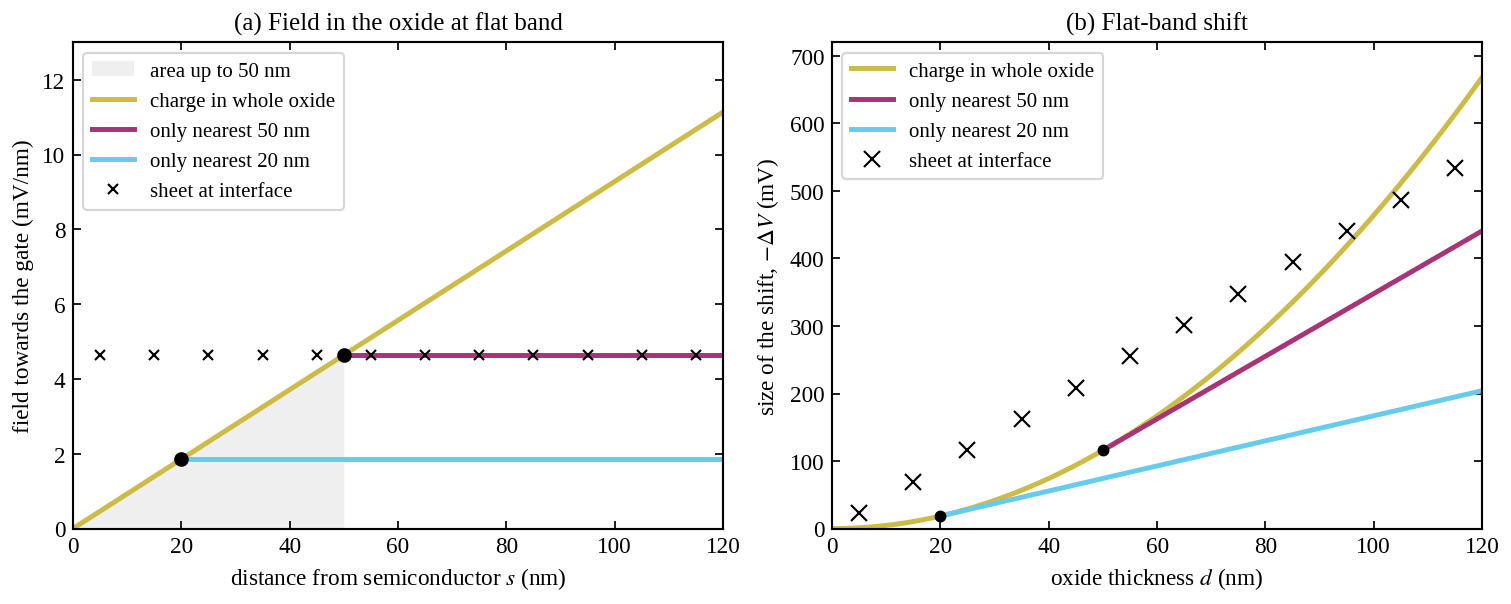

The curves come from an electrostatic calculation for SiO₂ on silicon with fixed positive charge. The charge is either a sheet at the semiconductor interface or a uniform density, filling the whole oxide or only the part nearest the semiconductor. The density is chosen to make its effect visible; in good thermal oxide, most fixed charge lies close to the interface. Panel (b) gives the flat-band shift relative to a charge-free oxide, and each charge profile stays the same as $d$ changes.

**Question.** You want to replace the 50 nm charged layer (magenta) by a single thin sheet that gives the same shift at every thickness above 50 nm. Compared with the sheet marked by crosses, which one do you need?

- **A.** Half the charge, at the interface
- **B.** Four fifths of the charge, at the interface
- **C.** The same charge, 25 nm from the semiconductor
- **D.** The same charge, 50 nm from the semiconductor

**Answer: C.**

1. **Height in (a) gives the amount of charge.** At flat band the semiconductor takes up no field lines, so the field at $s$ counts all the charge between there and the semiconductor. Beyond 50 nm the crosses lie on the magenta line: the charges are equal.

2. **Area in (a) gives the shift.** The grey triangle is the voltage across the first 50 nm, and it sets the height of the upper black dot in (b). The area under the crosses over the same distance is twice as large.

3. **Slope in (b) repeats the height in (a).** Above 50 nm, each added nanometre of oxide contributes equally for layer and sheet. The magenta line therefore runs parallel to the crosses, lower by the missing triangle.

4. **The offset gives the position.** Extend the magenta line down to zero shift. It meets the axis at the mean distance of the charge from the semiconductor, which is the middle of the layer. Light blue passes the same test, with its own slope and its own midpoint.

**Why the others fail**

- **A** gives the right shift at 50 nm, but only half the slope. By 120 nm it reaches about 280 mV, far below magenta.
- **B** agrees with magenta near 120 nm, but its slope is too small. At 50 nm it gives about 185 mV, well above the black dot.
- **D** has the right slope, but its shift would be zero at 50 nm. It stays too low by the height of the black dot at every larger thickness.

A straight stretch in (b) thus fixes two things, the total charge and its mean position, but not how the charge is spread. To tell the layer from its substitute, use oxides thinner than 50 nm: the layer follows the yellow parabola, while the substitute sheet gives a straight line with a kink at 25 nm.